\section*{Loss and recovery of positivity in the Redfield equation}

The state of a spin $1/2$, or of any pair of levels, is a Hermitian matrix $\rho$ of unit trace. In terms of the Pauli matrices, the state and its smaller eigenvalue $p$ are
\begin{equation}\label{eq:state}
\rho=\tfrac12(1+x\sigma_x+y\sigma_y+z\sigma_z),\qquad
p=\tfrac12\Bigl(1-\sqrt{x^2+y^2+z^2}\Bigr).
\end{equation}
The eigenvalues are probabilities. An equation of motion preserves \emph{positivity} if it keeps $p\ge0$ for every initial state with $p\ge0$. A pure state has $p=0$ and lies on the boundary of the allowed region.

Let $|+\rangle$ be the upper and $|-\rangle$ the lower level, with $\sigma_z|\pm\rangle=\pm|\pm\rangle$ and $\sigma_\pm=|\pm\rangle\langle\mp|$. The spin is coupled through $S_x=\sigma_x/2$ to an environment, the bath:
\begin{equation}\label{eq:H}
H=\tfrac12\hbar\omega_0\sigma_z+\hbar\sigma_xB+H_{\rm bath},\qquad \omega_0>0 .
\end{equation}
The Hermitian bath operator $B$ has the dimension of an angular frequency and zero mean. The bath is in equilibrium at a finite temperature $T>0$ and is uncorrelated with the spin at $t=0$. Its correlation function $C(u)=\langle B(u)B(0)\rangle=C(-u)^*$ is taken to be absolutely integrable. Define
\begin{equation}\label{eq:Gamma}
\Gamma(\omega)=\int_0^\infty C(u)e^{i\omega u}\,du=\tfrac12g(\omega)+is(\omega),
\end{equation}
with $g$ and $s$ real. Then $g$ is the Fourier transform of $C$ over all times, the noise spectrum, and is non-negative by the Wiener--Khinchin theorem. Thermal equilibrium imposes detailed balance, $g(-\omega)=e^{-\hbar\omega/k_BT}g(\omega)$. Subscripts $\pm$ on $\Gamma$, $g$ and $s$ denote values at $\pm\omega_0$. We take $g_+>0$ and abbreviate
\begin{equation}
\bar g=\tfrac12(g_++g_-),\quad d=\tfrac12(g_+-g_-),\quad
\delta=s_+-s_-,\quad \Omega=\omega_0+\delta .
\end{equation}

\subsection*{Problem 1. The equation of motion}

Eliminate the bath to second order in $B$.

\textbf{Solution.} Work in the interaction picture, marked by a tilde, where $\tilde\sigma_x(t)=\sigma_-e^{-i\omega_0t}+\sigma_+e^{i\omega_0t}$. Insert the integrated Liouville equation into itself and trace over the bath. The first-order term vanishes because $\langle B\rangle=0$. In the second-order term the state may be taken at time $t$, since the difference is of higher order:
\begin{equation}
\frac{d\tilde\rho}{dt}=-\int_0^t du\,\bigl[\tilde\sigma_x(t),\;
C(u)\,\tilde\sigma_x(t-u)\tilde\rho-C(u)^*\,\tilde\rho\,\tilde\sigma_x(t-u)\bigr].
\end{equation}
Set $A_1=\sigma_-$, $A_2=\sigma_+$, $\omega_1=\omega_0$ and $\omega_2=-\omega_0$. Back in the laboratory frame,
\begin{equation}\label{eq:red}
\dot\rho=-\tfrac{i}{2}\omega_0[\sigma_z,\rho]-[\sigma_x,\Lambda\rho-\rho\Lambda^\dagger],
\qquad \Lambda=\sum_j\Gamma_j(t)A_j,
\end{equation}
where
\begin{equation}\label{eq:Gt}
\Gamma_j(t)=\int_0^tC(u)e^{i\omega_ju}\,du .
\end{equation}
The coefficients start from zero and build up as $C$ decays. The \emph{Redfield equation} is Eq.~\eqref{eq:red} with the coefficients replaced by their limits, $\Gamma_1=\Gamma_+$ and $\Gamma_2=\Gamma_-$, from $t=0$ onward.

\subsection*{Problem 2. The Kossakowski matrix}

Bring the Redfield equation into the form
\begin{equation}\label{eq:K}
\dot\rho=-\tfrac{i}{2}\Omega[\sigma_z,\rho]
+\sum_{j,k}K_{jk}\Bigl(A_j\rho A_k^\dagger-\tfrac12\{A_k^\dagger A_j,\rho\}\Bigr),
\end{equation}
where the braces denote the anticommutator. Find the Kossakowski matrix $K$ and its determinant.

\textbf{Solution.} The last commutator in Eq.~\eqref{eq:red} contributes
$\Lambda\rho\sigma_x+\sigma_x\rho\Lambda^\dagger-\sigma_x\Lambda\rho-\rho\Lambda^\dagger\sigma_x$.
Since $\sigma_x=A_1+A_2=A_1^\dagger+A_2^\dagger$, the first two terms equal $\sum_{j,k}(\Gamma_j+\Gamma_k^*)A_j\rho A_k^\dagger$. Hence $K_{jk}=\Gamma_j+\Gamma_k^*$, or
\begin{equation}\label{eq:Kmat}
K=\begin{pmatrix}g_+&\bar g+i\delta\\ \bar g-i\delta&g_-\end{pmatrix}.
\end{equation}
For the other two terms, $\sigma_\pm^2=0$ gives
\begin{equation}
\sigma_x\Lambda=\Gamma_+|+\rangle\langle+|\;+\;\Gamma_-|-\rangle\langle-| .
\end{equation}
The real parts of $\Gamma_\pm$ produce the anticommutator in Eq.~\eqref{eq:K}. The imaginary parts shift the levels by $\hbar s_\pm$ and turn $\omega_0$ into $\Omega$. The same algebra with Eq.~\eqref{eq:Gt} gives a time-dependent matrix $K_{jk}(t)=\Gamma_j(t)+\Gamma_k(t)^*$.

The diagonal of $K$ holds the downward rate $g_+$ and the upward rate $g_-$. The off-diagonal terms oscillate as $e^{\mp2i\omega_0t}$ in the interaction picture and are called non-secular. Their real part is the arithmetic mean of the two rates. The determinant is $g_+g_--\bar g^2-\delta^2$, that is,
\begin{equation}\label{eq:det}
\det K=-\tfrac14(g_+-g_-)^2-(s_+-s_-)^2 .
\end{equation}
Detailed balance gives $d=\bar g\tanh(\hbar\omega_0/2k_BT)>0$, so $\det K<0$ and $K$ has one negative eigenvalue. Weakening the coupling multiplies $K$ by a positive factor and leaves this sign unchanged.

\subsection*{Problem 3. A state that acquires a negative probability}

Find the pure state whose eigenvalue $p$ falls fastest under Eq.~\eqref{eq:K}. Deduce the condition on $K_{12}$ for positivity.

\textbf{Solution.} Write a general pure state and its orthogonal partner as
\begin{equation}
|\psi\rangle=\cos\tfrac\theta2\,|+\rangle+e^{i\varphi}\sin\tfrac\theta2\,|-\rangle,\qquad
|\chi\rangle=-e^{-i\varphi}\sin\tfrac\theta2\,|+\rangle+\cos\tfrac\theta2\,|-\rangle .
\end{equation}
For $\rho=|\psi\rangle\langle\psi|$ we have $z=\cos\theta$ and $x+iy=e^{i\varphi}\sin\theta$, and $|\chi\rangle$ is the eigenvector with eigenvalue zero. First-order perturbation theory gives $\dot p(0)=\langle\chi|\dot\rho|\chi\rangle$. Every term with $\rho$ at its left or right end drops out because $\rho|\chi\rangle=0$. What remains is
\begin{equation}\label{eq:q}
\dot p(0)=q(K),\qquad q(M)\equiv\sum_{j,k}M_{jk}v_jv_k^*,
\end{equation}
with $v_j=\langle\chi|A_j|\psi\rangle$, so that $v_1=\cos^2(\theta/2)$ and $v_2=-e^{2i\varphi}\sin^2(\theta/2)$.

Let $M$ be any Hermitian $2\times2$ matrix with positive diagonal. Inserting the $v_j$ gives
\begin{equation}
q(M)=\tfrac14M_{11}(1+z)^2+\tfrac14M_{22}(1-z)^2
-\tfrac12(1-z^2)\,\mathrm{Re}\bigl(M_{12}e^{-2i\varphi}\bigr).
\end{equation}
This is smallest for $2\varphi=\arg M_{12}$. With that phase and $D=M_{11}+M_{22}+2|M_{12}|$, completing the square yields
\begin{equation}\label{eq:zstar}
q(M)=\frac{\det M}{D}+\frac D4(z-z_*)^2,\qquad z_*=-\frac{M_{11}-M_{22}}{D}.
\end{equation}
Since $|z_*|<1$, the minimum belongs to an allowed state, and
\begin{equation}\label{eq:qmin}
q_{\min}(M)=\frac{\det M}{M_{11}+M_{22}+2|M_{12}|}.
\end{equation}
For the Redfield matrix, Eq.~\eqref{eq:det} makes $q_{\min}(K)$ negative. This state starts at $p=0$ with $\dot p<0$, so the non-secular Redfield equation violates positivity.

Conversely, if $\det K\ge0$, the matrix is positive semidefinite. By the Gorini--Kossakowski--Sudarshan--Lindblad theorem, Eq.~\eqref{eq:K} with such a constant matrix generates a completely positive evolution, which in particular preserves positivity. Thus Eq.~\eqref{eq:K} preserves positivity if and only if
\begin{equation}\label{eq:crit}
|K_{12}|\le\sqrt{g_+g_-}.
\end{equation}

\subsection*{Problem 4. Repair by the geometric mean}

Change $K_{12}$ so that Eq.~\eqref{eq:crit} holds. Find the effect on the relaxation times, the stationary state and the precession frequency.

\textbf{Solution.} Replacing $\bar g$ in $K_{12}$ by $\sqrt{g_+g_-}$ while keeping $i\delta$ leaves $\det K=-\delta^2$, which is still negative for $\delta\neq0$. We therefore replace the whole element, and keep $\delta$ in $\Omega$:
\begin{equation}\label{eq:geo}
K_{12}\to\sqrt{g_+g_-}.
\end{equation}
Now $\det K=0$ and positivity holds. The sum in Eq.~\eqref{eq:K} collapses to $L\rho L^\dagger-\tfrac12\{L^\dagger L,\rho\}$ with the single operator $L=\sqrt{g_+}\,\sigma_-+\sqrt{g_-}\,\sigma_+$.

To compare the two equations, put $w=x+iy$ and take matrix elements of Eq.~\eqref{eq:K} for arbitrary $K_{12}$:
\begin{equation}
\dot z=-2\bar gz-2d,\qquad \dot w=(i\Omega-\bar g)w+K_{12}w^* .
\end{equation}
Assume $\Omega^2>|K_{12}|^2$ and let $W=\sqrt{\Omega^2-|K_{12}|^2}$. Applying the map $w\mapsto i\Omega w+K_{12}w^*$ twice multiplies $w$ by $-W^2$. The solution with initial values $z_0$ and $w_0$ is therefore
\begin{equation}\label{eq:sol}
\begin{aligned}
z(t)&=-\frac d{\bar g}+\Bigl(z_0+\frac d{\bar g}\Bigr)e^{-2\bar gt},\\
w(t)&=e^{-\bar gt}\Bigl[w_0\cos Wt+\bigl(i\Omega w_0+K_{12}w_0^*\bigr)\frac{\sin Wt}{W}\Bigr].
\end{aligned}
\end{equation}
The population relaxes in $T_1=1/(2\bar g)$ and the envelope of the coherence in $T_2=1/\bar g$. The stationary state is the Boltzmann state, $w=0$ and $z=-\tanh(\hbar\omega_0/2k_BT)$. None of these contains $K_{12}$, so the repair leaves them unchanged. The precession frequency moves from the Redfield value $W_R$ to $W_G$, where
\begin{equation}\label{eq:freq}
W_G^2-W_R^2=\bar g^2+\delta^2-g_+g_-=d^2+\delta^2 .
\end{equation}

\subsection*{Problem 5. How long the violation lasts}

Find the times at which some initially pure state has $p<0$. Work to second order in $B$ at fixed $t$, so that $\bar gt$ and $|\delta|t$ are treated as small parameters.

\textbf{Solution.} The change to the interaction picture is unitary and leaves $p$ unchanged. It multiplies $A_j$ by $e^{-i\omega_jt}$. To second order, the change of $\tilde\rho$ is the time integral of its rate of change evaluated on the initial state. The argument of Problem 3 then gives
\begin{equation}\label{eq:M}
p(t)=q\bigl(M(t)\bigr),\qquad
M_{jk}(t)=\int_0^tK_{jk}\,e^{-i(\omega_j-\omega_k)t'}\,dt' .
\end{equation}
For constant $K$,
\begin{equation}\label{eq:Mconst}
M_{11}=g_+t,\qquad M_{22}=g_-t,\qquad
M_{12}=K_{12}\,e^{-i\omega_0t}\,\frac{\sin\omega_0t}{\omega_0}.
\end{equation}
By Eq.~\eqref{eq:qmin}, a negative eigenvalue occurs when $\det M<0$, that is, when
\begin{equation}
\sqrt{g_+g_-}\;\omega_0t<|K_{12}|\,|\sin\omega_0t| .
\end{equation}
For the Redfield matrix this holds at short times and again at every maximum of $|\sin\omega_0t|$ before
\begin{equation}\label{eq:tv}
t_v=\frac{|K_{12}|}{\omega_0\sqrt{g_+g_-}}\ge\frac1{\omega_0}\cosh\frac{\hbar\omega_0}{2k_BT}.
\end{equation}
The lower bound follows from $|K_{12}|\ge\bar g$ and detailed balance, and it grows on cooling. After $t_v$ the second-order eigenvalue is non-negative for every initial state.

\subsection*{Problem 6. Repair by slipping the initial state}

Carry the state from $0$ to a time $\tau$ with the time-dependent matrix $K(t)$. Use this \emph{slipped} state as the initial condition of the unmodified Redfield equation. To the order of Problem 5, find a condition on $\tau$ that guarantees positivity.

\textbf{Solution.} Let $N(t)$ be the matrix of Eq.~\eqref{eq:M} with $K(t')$ in the integrand. In the term with $\Gamma_j(t')$, substitute $t_2=t'$ and $t_1=t'-u$. In the term with $\Gamma_k(t')^*$, substitute $t_1=t'$ and $t_2=t'-u$. The integrands become identical, and the two triangular domains join into a square:
\begin{equation}
N_{jk}(t)=\int_0^t\!\!\int_0^tC(t_2-t_1)\,e^{-i\omega_jt_1+i\omega_kt_2}\,dt_1\,dt_2 .
\end{equation}
Insert $C(u)=\int g(\omega)e^{-i\omega u}\,d\omega/2\pi$ and define $f_j(\omega)=\int_0^te^{i(\omega-\omega_j)t'}dt'$. Then
\begin{equation}\label{eq:gram}
N_{jk}=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,g\,f_jf_k^*,\qquad
q(N)=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,g\,|v_1f_1+v_2f_2|^2\ge0 .
\end{equation}
Positivity therefore holds throughout the slip. At this order, the violation in Problem 5 comes from replacing $\Gamma_j(t)$ by its limit from the start.

Doing the $t'$ integral first reduces the entries at $t=\tau$ to single integrals:
\begin{equation}\label{eq:N}
\begin{aligned}
N_{jj}(\tau)&=2\,\mathrm{Re}\int_0^\tau(\tau-u)\,C(u)e^{i\omega_ju}\,du,\\
N_{12}(\tau)&=\frac{2e^{-i\omega_0\tau}}{\omega_0}\int_0^\tau\mathrm{Re}\,C(u)\,\sin[\omega_0(\tau-u)]\,du .
\end{aligned}
\end{equation}
For $t\ge\tau$ the constant Redfield matrix takes over, and
\begin{equation}\label{eq:Mslip}
\begin{aligned}
M_{jj}(t)&=N_{jj}(\tau)+K_{jj}\,(t-\tau),\\
M_{12}(t)&=N_{12}(\tau)+K_{12}\,e^{-i\omega_0(t+\tau)}\,\frac{\sin[\omega_0(t-\tau)]}{\omega_0}.
\end{aligned}
\end{equation}
The diagonal entries grow, while $|M_{12}|$ stays at or below $|N_{12}(\tau)|+|K_{12}|/\omega_0$. Hence $\det M>0$ for all $t\ge\tau$ if
\begin{equation}\label{eq:slip}
\sqrt{N_{11}(\tau)N_{22}(\tau)}>|N_{12}(\tau)|+\frac{|K_{12}|}{\omega_0}.
\end{equation}
A finite $\tau$ with this property exists. The left side divided by $\tau$ tends to $\sqrt{g_+g_-}>0$, whereas the right side is bounded because $C$ is absolutely integrable.

Under Eq.~\eqref{eq:slip} every pure initial state keeps $p\ge0$ to second order. Mixed states are averages of pure ones and the evolution is linear, so the result extends to them. The slip leaves $\det K$ negative; it restricts the states that the Redfield equation receives.

\subsection*{Problem 7. A tunnel-split doublet in a gate oxide}

A model defect in a gate oxide has two equivalent configurations, $|a\rangle$ and $|b\rangle$, joined by tunnelling. The bath modulates their energy difference:
\begin{equation}
H=-\tfrac12\hbar\omega_0\bigl(|a\rangle\langle b|+|b\rangle\langle a|\bigr)
+\hbar B\bigl(|a\rangle\langle a|-|b\rangle\langle b|\bigr)+H_{\rm bath}.
\end{equation}
Assume a tunnel splitting $\omega_0/2\pi=10$~GHz and the correlation function
\begin{equation}
C(u)=B_0^2\exp\Bigl(-\frac{u^2}{2\tau_c^2}-i\nu u\Bigr),\qquad
\nu=\frac{\hbar}{2k_BT\tau_c^2},
\end{equation}
with an assumed amplitude $B_0=0.1$~ns$^{-1}$ and an assumed memory time $\tau_c=30$~ps. The temperature is $T=0.05$~K. All results below belong to this model. Evaluate the violation and both repairs, taking $\tau=6\tau_c$ and comparing them at $t_*=9\pi/(2\omega_0)$, a maximum of $|\sin\omega_0t|$.

\textbf{Solution.} In the basis $|\pm\rangle=(|a\rangle\mp|b\rangle)/\sqrt2$, the tunnelling term becomes $\hbar\omega_0\sigma_z/2$ and $|a\rangle\langle a|-|b\rangle\langle b|$ becomes $\sigma_x$. The doublet is thus an effective spin $1/2$ with the Hamiltonian of Eq.~\eqref{eq:H}. Equation~\eqref{eq:Gamma} gives
\begin{equation}
\begin{aligned}
g(\omega)&=\sqrt{2\pi}\,B_0^2\tau_c\,e^{-(\omega-\nu)^2\tau_c^2/2},\\
s(\omega)&=B_0^2\int_0^\infty e^{-u^2/2\tau_c^2}\sin[(\omega-\nu)u]\,du .
\end{aligned}
\end{equation}
The ratio $g(-\omega)/g(\omega)=e^{-2\omega\nu\tau_c^2}$ satisfies detailed balance for the stated $\nu$.

\emph{The violation.} With $\hbar\omega_0/k_BT=9.60$, the rates and the shift difference are
\begin{equation}
g_+=6.04 \times 10^{5}\ \mathrm{s^{-1}},\quad
g_-=41.0\ \mathrm{s^{-1}},\quad
\delta=-9.99 \times 10^{4}\ \mathrm{s^{-1}}.
\end{equation}
They give $T_1=1650$~ns, $T_2=3310$~ns and $\det K=-1.01 \times 10^{11}$~s$^{-2}$. By Eqs.~\eqref{eq:zstar} and \eqref{eq:qmin}, the pure state that leaves the allowed region fastest has $z_*=-0.487$ and $\dot p(0)=-8.16 \times 10^{4}$~s$^{-1}$. The window of Eq.~\eqref{eq:tv} extends to $t_v=1020$~ps.

\emph{The geometric mean.} Equation~\eqref{eq:geo} lowers $|K_{12}|$ from $3.18 \times 10^{5}$~s$^{-1}$ to $4980$~s$^{-1}$. It keeps $T_1$, $T_2$ and the stationary state. By Eq.~\eqref{eq:freq}, it raises the precession frequency by the fraction $1.28 \times 10^{-11}$.

\emph{The slip.} For $\tau=180$~ps, Eq.~\eqref{eq:N} gives $1.05 \times 10^{-5}$ for the left side of Eq.~\eqref{eq:slip} and $9.15 \times 10^{-6}$ for the right side. The condition is met, so the slip restores positivity to second order for all initial states.

\emph{The comparison.} The time $t_*=225$~ps lies between $\tau$ and $t_v$, and the expansion parameter is $\bar gt_*=6.80 \times 10^{-5}$. Inserting Eqs.~\eqref{eq:Mconst} and \eqref{eq:Mslip} into Eq.~\eqref{eq:qmin} gives the lowest eigenvalue reached from any pure initial state:
\begin{center}
\begin{tabular}{lr}
\hline
Treatment & Lowest $p(t_*)$\\
\hline
Redfield equation from $t=0$ & $-1.67 \times 10^{-7}$\\
Geometric mean & $9.17 \times 10^{-9}$\\
Slip over $\tau$, then Redfield equation & $8.69 \times 10^{-7}$\\
\hline
\end{tabular}
\end{center}
As a check on the first row, take the minimising state of Eq.~\eqref{eq:zstar} for $M(t_*)$ and propagate it with the unexpanded solution, Eq.~\eqref{eq:sol}. Equation~\eqref{eq:state} then gives $p(t_*)=-1.67 \times 10^{-7}$, within one percent of the second-order value.

The Redfield equation and its two repairs are compared in the plot through the lowest second-order eigenvalue, $q_{\min}(M(t))$, over two periods of $|\sin\omega_0t|$ from the end of the slip at $\tau=180$~ps, with the parameters above. The Redfield curve dips below zero around each maximum of $|\sin\omega_0t|$ and rises to meet the small positive value of the geometric mean where $\sin\omega_0t=0$. The curve for the slipped state also oscillates, but it stays positive throughout.

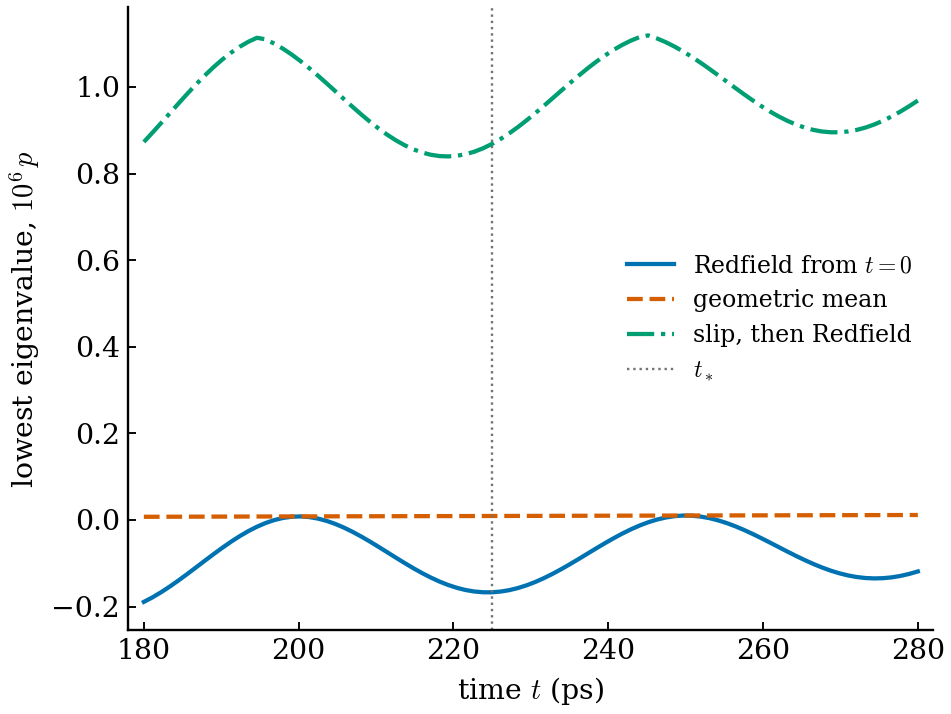

Since $t_*>\tau$, discarding the Redfield solution before $\tau$ would leave a negative probability in this doublet. The geometric mean removes it by changing the equation, for all times. The slip removes it by changing the initial state, to second order in the coupling.